# A leaky liner that gains voltage

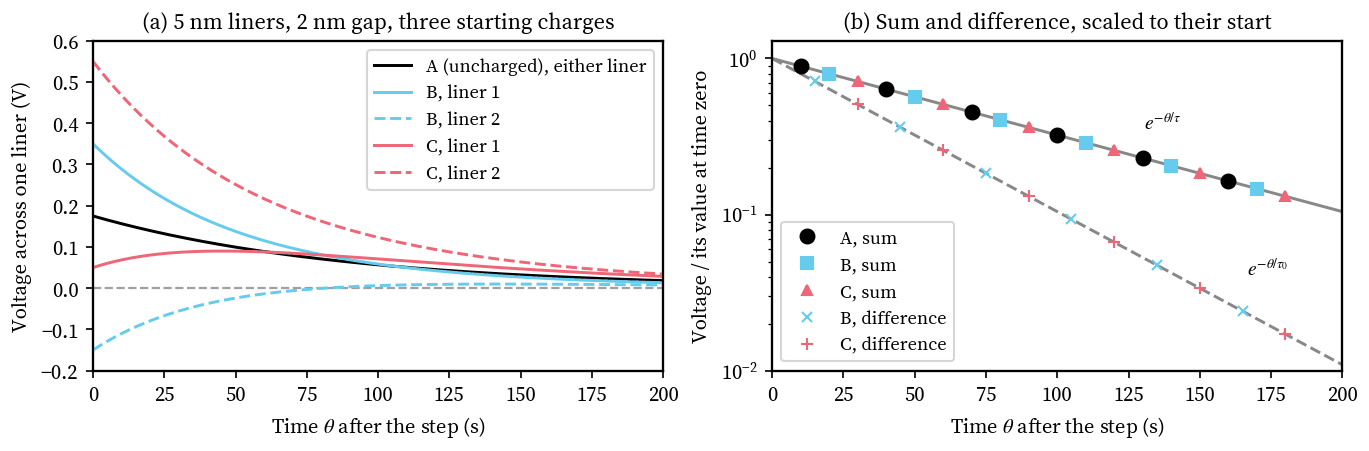

Model run: two ohmic liners of constant conductivity face each other across an insulating air gap, with 0.7 V held across the stack. Only the charge left on the liner surfaces before the step differs between A, B and C.

The solid salmon curve in (a) bothers me. Liner 1 in case C leaks from the first second, has no source of its own, and yet its voltage climbs before it falls.

## Two decays, one hump

Idea: neither liner has a decay time of its own; the sum and the difference of their voltages do. Both liners carry the same total current (conduction plus displacement). Subtracting one liner from the other cancels it, so the difference dies with the material's own time $\tau_0$. The sum must hand its voltage to the gap, which draws charge from the source and slows the decay to $\tau$. In (b), the solid line takes about 200 s to fall to 0.1, the dashed one about half that. So $\tau\approx2\tau_0$, a ratio that belongs to this geometry.

Case C starts at 0.05 V and 0.55 V: sum 0.60 V, difference 0.50 V. With $w=e^{-\theta/\tau}$, the faster factor is $w^2$, and liner 1 is half of sum minus difference:

$$U_1=0.30\,w-0.25\,w^2\ \text{(in volts)}.$$

This peaks at $w=0.30/0.50=0.6$, with $U_1=0.18-0.09=0.09$ V. To find when, I follow the solid line in (b) down to 0.6 and carry that time over to (a). The hump's top is there, at the right height.

So the rise is a fast negative term dying away and uncovering a slow positive one. Physically, the current drawn through the stack at first exceeds liner 1's small leakage, and the excess charges it up.

## Same difference, smaller sum

B, liner 2 starts at −0.15 V, its partner at 0.35 V: sum 0.20 V, difference again 0.50 V.

$$U_2=0.10\,w-0.25\,w^2.$$

Zero at $w=0.4$, so $\theta\approx80$ s. The dashed blue curve crosses there, then stays positive: the slow sum outlives the difference and decides the final sign.